# Facet takeover in a vapour-etched (100) trench

A trench in a (100) wafer, with a flat floor and two outward-sloping $\{111\}$ walls, changes shape when a vapour etches the two orientations at different rates. Recession of the walls widens the floor, while descent of the floor between the converging walls narrows it. We derive the floor width as a function of time and show that the walls take over the whole profile, turning it into a V, if and only if

$$\frac{R_{111}}{R_{100}}<\frac{1}{\sqrt3},$$

where $R_{111}$ and $R_{100}$ are the etch rates of the walls and the floor. We then find the time, depth and mask undercut at which the V forms.

## 1. Premises and conventions

The results hold under four premises.

1. **Geometry.** The crystal is cubic and its surface is (100). The trench runs along a $\langle110\rangle$ direction and has the same cross-section everywhere along its length. At time $t=0$ this cross-section is a symmetric trapezoid with a (100) floor of width $w_0>0$ at depth $d_0$, and two $\{111\}$ walls that spread apart towards the top. The wafer is thick enough that the trench does not reach its back.
2. **Mask.** A rigid mask that does not etch covers the top surface. Its opening equals the initial top width of the trench. It stays in place when undercut, and the walls extend up to its underside.
3. **Rates.** Each facet stays plane and recedes into the solid at a constant rate, measured along its own normal. The floor has the rate $R_{100}>0$ and both walls have the rate $R_{111}\ge0$. The rates do not depend on position in the trench or on its size, and nothing is deposited.
4. **Facets.** The cavity is the region below the mask plane that lies on the gas side of all three moving facet planes. No facet of another orientation forms.

The coordinate $x$ runs across the trench from its centre line. The coordinate $z$ is the depth below the underside of the mask and is **positive downwards**. Each unit normal points **from the gas into the solid**, which is the direction in which its facet moves. The rate ratio is

$$r=\frac{R_{111}}{R_{100}}.$$

## 2. The wall angle

In a cubic crystal the normal of the plane $(hkl)$ is parallel to the direction $[hkl]$. Put the $z$ axis along $[100]$ and the $x$ axis along $[011]$, so that the trench runs along $[0\bar11]$. The floor normal is then $[100]$, and the normals of the right and left walls are $[111]/\sqrt3$ and $[1\bar1\bar1]/\sqrt3$. Both wall normals are perpendicular to the trench axis, so the problem is two-dimensional.

Let $b$ be the angle between a wall normal and the floor normal. It equals the inclination of the wall to the wafer surface. Projecting the right wall normal on the $z$ and $x$ axes gives

$$\cos b=\frac{[111]\cdot[100]}{\sqrt3}=\frac1{\sqrt3},\qquad \sin b=\frac{[111]\cdot[011]}{\sqrt3\,\sqrt2}=\sqrt{\frac23}. \tag{1}$$

Hence $\tan b=\sqrt2$, and $b$ is 54.74°. In $(x,z)$ components the normals of the floor and of the right and left walls are

$$\mathbf m_0=(0,\,1),\qquad \mathbf m_\pm=(\pm\sin b,\,\cos b).$$

## 3. Motion of the facets

A plane with unit normal $\mathbf m$ consists of the points $\mathbf X=(x,z)$ for which $\mathbf m\cdot\mathbf X$ equals a fixed number, its signed distance from the origin. Moving the plane along $\mathbf m$ at the rate $R$ adds $Rt$ to that distance. By premise 3 the floor plane is therefore

$$z=d(t)=d_0+R_{100}\,t. \tag{2}$$

The walls initially pass through the floor corners $(\pm w_0/2,\,d_0)$. Inserting these points in $\mathbf m_\pm\cdot\mathbf X$ gives their initial distance $p_0$, and at later times they obey

$$\pm x\sin b+z\cos b=p(t)=p_0+R_{111}\,t,\qquad p_0=\frac{w_0}{2}\sin b+d_0\cos b. \tag{3}$$

By premise 4 the cavity is the set of points that satisfy

$$0\le z\le d(t),\qquad |x|\sin b+z\cos b\le p(t). \tag{4}$$

Solving Eq. (3) for $x$ on each side and subtracting gives the distance between the walls at depth $z$:

$$W(z,t)=\frac{2\,[\,p(t)-z\cos b\,]}{\sin b}. \tag{5}$$

## 4. The floor width

As long as the floor exists, its width $w$ is the distance between the walls at $z=d(t)$. Substituting Eqs. (2) and (3) in Eq. (5),

$$w=\frac{2}{\sin b}\left[\frac{w_0}{2}\sin b+d_0\cos b+R_{111}t-(d_0+R_{100}t)\cos b\right].$$

The terms in $d_0$ cancel, which leaves

$$\boxed{\,w(t)=w_0+\frac{2t\,(R_{111}-R_{100}\cos b)}{\sin b}\,} \tag{6}$$

Each floor corner thus has two contributions to its sideways velocity. Recession of the wall carries it outwards at $R_{111}/\sin b$. Descent of the floor carries it inwards along the sloping wall at $R_{100}\cot b$.

The top width $a$ of the cavity follows from Eq. (5) at $z=0$. With the mask opening $a_0=w_0+2d_0\cot b$ and the undercut $u$ on each side,

$$a(t)=a_0+2u(t),\qquad u(t)=\frac{R_{111}\,t}{\sin b}. \tag{7}$$

A balance of removed material checks Eq. (6). The trapezoid has the area $A=wd+d^2\cot b$. Differentiating, with a dot for the time derivative,

$$\dot A=\dot w\,d+R_{100}\,w+2R_{100}\,d\cot b=R_{100}\,w+2R_{111}\frac{d}{\sin b}.$$

The second form follows on inserting $\dot w$ from Eq. (6), which cancels the term in $\cot b$. Since $d/\sin b$ is the length of one wall, the area grows at the sum of each facet's length times its rate, as premise 3 requires.

## 5. The takeover criterion

Equation (6) is linear in time, with the slope

$$\dot w=\frac{2R_{100}}{\sin b}\,(r-\cos b).$$

The factor in front of the bracket is positive, so the sign of $r-\cos b$ separates three cases.

- For $r>\cos b$ the floor widens and never vanishes.
- For $r=\cos b$ the floor keeps the width $w_0$, and its corners move straight down.
- For $r<\cos b$ the floor narrows at a constant rate and reaches zero width in a finite time.

These cases cover every value of $r$, so the last condition is both necessary and sufficient for a V to form:

$$\boxed{\,\frac{R_{111}}{R_{100}}<\cos b=\frac1{\sqrt3}\,} \tag{8}$$

The threshold is 0.577. Equivalently, the floor must etch more than $\sqrt3$ times as fast as the walls. It is not enough that the walls are the slower facets, because for $1/\sqrt3<r<1$ they are slower and the floor still widens. The criterion contains neither $w_0$ nor $d_0$.

The floor shrinks to zero width for rate ratios below $1/\sqrt3$, the later the closer $r$ is to this threshold, keeps its width at the threshold, and widens above it even though the walls are still the slower facets. The lines show $w(t)$ from Eq. (6), continued at zero once the V has formed, for an initial width $w_0$ of 40 nm and an assumed floor rate $R_{100}$ of 0.1 nm/s.

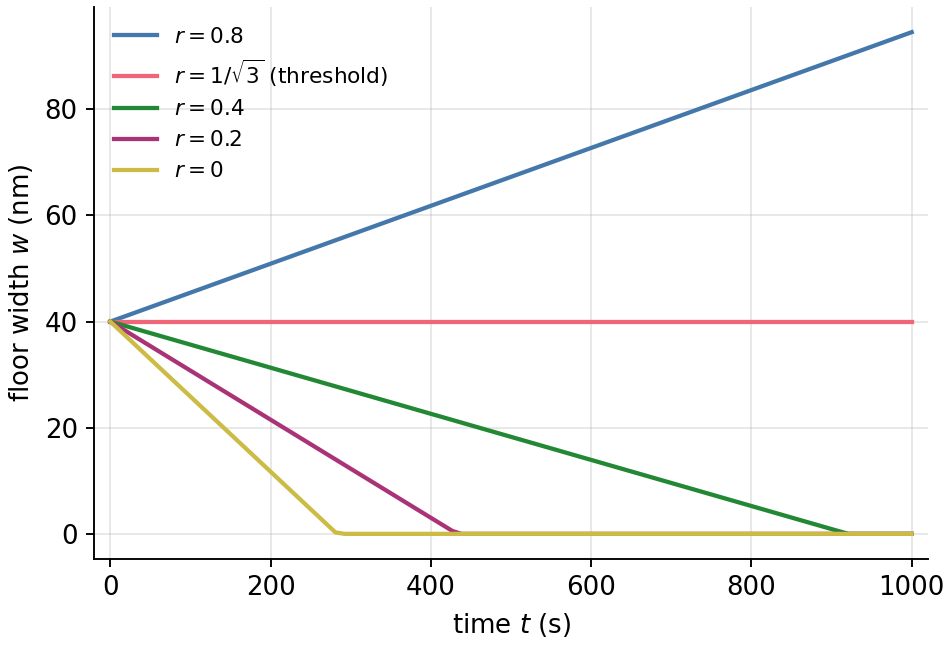

## 6. Time, depth and undercut at closure

Define the ratio relative to its threshold,

$$q=\frac{r}{\cos b}=\sqrt3\,r,$$

so that takeover means $q<1$. Setting $w=0$ in Eq. (6) gives the closure time

$$t_V=\frac{w_0\sin b}{2\,(R_{100}\cos b-R_{111})}=\frac{w_0}{\sqrt2\,R_{100}\,(1-q)}. \tag{9}$$

The second form results from dividing numerator and denominator by $\cos b$ and using $\tan b=\sqrt2$. Inserting $t_V$ in Eqs. (2) and (7) gives the depth and the undercut at that moment:

$$d_V=d_0+\frac{w_0}{\sqrt2\,(1-q)},\qquad u_V=\frac{w_0}{2}\,\frac{q}{1-q}. \tag{10}$$

Both depend on the rates through their ratio alone. Scaling the two rates by a common factor changes the closure time and leaves the closing profile unchanged. For walls that do not etch, $q=0$, the undercut vanishes and the added depth is $w_0/\sqrt2$. As $q$ approaches 1, the time, depth and undercut all diverge.

Logarithmic differentiation of Eq. (10) gives the sensitivity of the added depth to the rate ratio:

$$\frac{\partial\ln(d_V-d_0)}{\partial\ln r}=\frac{q}{1-q}. \tag{11}$$

If the V must be complete by a prescribed depth $H>d_0$, the requirement is $d_V\le H$. By Eq. (10) this means $1-q\ge w_0/[\sqrt2\,(H-d_0)]$, or

$$r\le r_H=\frac1{\sqrt3}\left[1-\frac{w_0}{\sqrt2\,(H-d_0)}\right]. \tag{12}$$

This bound is stricter than Eq. (8) and approaches $1/\sqrt3$ as $H$ grows. When $H-d_0<w_0/\sqrt2$ it is negative, and no rate ratio meets the requirement.

## 7. The trench after closure

The two wall planes, extended if necessary below the floor, meet at $x=0$. By Eq. (3) the depth of this apex is

$$z_A(t)=\frac{p(t)}{\cos b}=d_0+\frac{w_0}{\sqrt2}+q\,R_{100}\,t. \tag{13}$$

Equation (5) at $z=d$ can then be written as $w=2(z_A-d)\cot b$. The floor descends at $R_{100}$ and the apex at $qR_{100}$, so Eq. (8) is the condition that the floor catches up with the apex.

For $q<1$ and $t>t_V$ the floor plane lies below the apex and keeps moving away from it. The condition $z\le d(t)$ in Eq. (4) then excludes no point that the walls admit, and the floor does not reopen. The trench remains a V, with depth $z_A$ and top width $a=\sqrt2\,z_A$, while the undercut continues to follow Eq. (7).

At closure the rate of deepening therefore drops from $R_{100}$ to $qR_{100}=\sqrt3\,R_{111}$. The dependence on trench width changes too. Two trenches with the same $d_0$, whose initial floor widths differ by $\Delta w_0$, have equal depths while both have floors. Once both have closed, Eq. (13) shows that their depths differ by $\Delta w_0/\sqrt2$.

## 8. What premise 4 requires at the floor corners

Premise 4 places a condition on the rates of the orientations between floor and wall. Consider a plane with normal $\mathbf m_\theta=(\sin\theta,\cos\theta)$, where $0<\theta<b$. Let it touch the right floor corner at $t=0$ and recede at the rate $R_\theta$. Comparing components shows that

$$\mathbf m_\theta=\lambda\,\mathbf m_0+\mu\,\mathbf m_+,\qquad \lambda=\frac{\sin(b-\theta)}{\sin b},\qquad \mu=\frac{\sin\theta}{\sin b}.$$

Both coefficients are positive. By Eq. (4), every point of the cavity therefore satisfies $\mathbf m_\theta\cdot\mathbf X\le\lambda d+\mu p$, with equality at the floor corner while the floor exists. The trial plane lies at the distance $\lambda d_0+\mu p_0+R_\theta t$. Subtracting the two distances shows that it stays clear of the cavity if and only if

$$R_\theta\ge\lambda R_{100}+\mu R_{111}. \tag{14}$$

A slower plane, admitted as a further boundary in Eq. (4), would cut off the corner and form a new facet. For the $(311)$ orientation, the identity $[311]=2\,[100]+[111]$ gives $\lambda=2/\sqrt{11}$ and $\mu=\sqrt{3/11}$, so the condition reads

$$\frac{R_{311}}{R_{100}}\ge\frac{2+\sqrt3\,r}{\sqrt{11}}. \tag{15}$$

## 9. Numerical illustration: a model of HCl-etched silicon

Take a model of silicon etched in HCl vapour, with an assumed rate ratio $r$ of 0.2 and an assumed floor rate $R_{100}$ of 0.1 nm/s. The results below belong to this model. The initial floor is 40 nm wide and lies 10 nm deep, so the mask opening is 54.1 nm.

The wall rate is 0.020 nm/s and $q$ is 0.346. Since $q<1$, criterion (8) is met, and by Eq. (6) the floor narrows at 0.0924 nm/s. Equations (9) and (10) give closure after 433 s, at a depth of 53.3 nm and with an undercut of 10.6 nm on each side. From then on the trench deepens at 0.0346 nm/s.

The table follows the profile through closure. The depth comes from Eq. (2) up to $t_V$ and from Eq. (13) afterwards.

| Time (s) | Profile | Floor width (nm) | Depth (nm) | Top width (nm) | Undercut (nm) |
|---|---|---|---|---|---|
| 0 | trapezoid | 40.0 | 10.0 | 54.1 | 0 |
| 200 | trapezoid | 21.5 | 30.0 | 63.9 | 4.9 |
| 400 | trapezoid | 3.0 | 50.0 | 73.7 | 9.8 |
| 433 | closure | 0 | 53.3 | 75.3 | 10.6 |
| 600 | V | 0 | 59.1 | 83.5 | 14.7 |
| 800 | V | 0 | 66.0 | 93.3 | 19.6 |

By Eq. (15), this three-facet profile requires $R_{311}$ to be at least 0.707 times $R_{100}$. By Eq. (11), a small relative change in $r$ produces a relative change in the added depth that is 0.530 times as large.

Finally, suppose that the V must be complete by a depth $H$ of 60 nm. Equation (12) then lowers the limit on the rate ratio from 0.577 to 0.251. The assumed ratio of 0.2 meets this limit, and the floor vanishes 6.72 nm above the prescribed depth.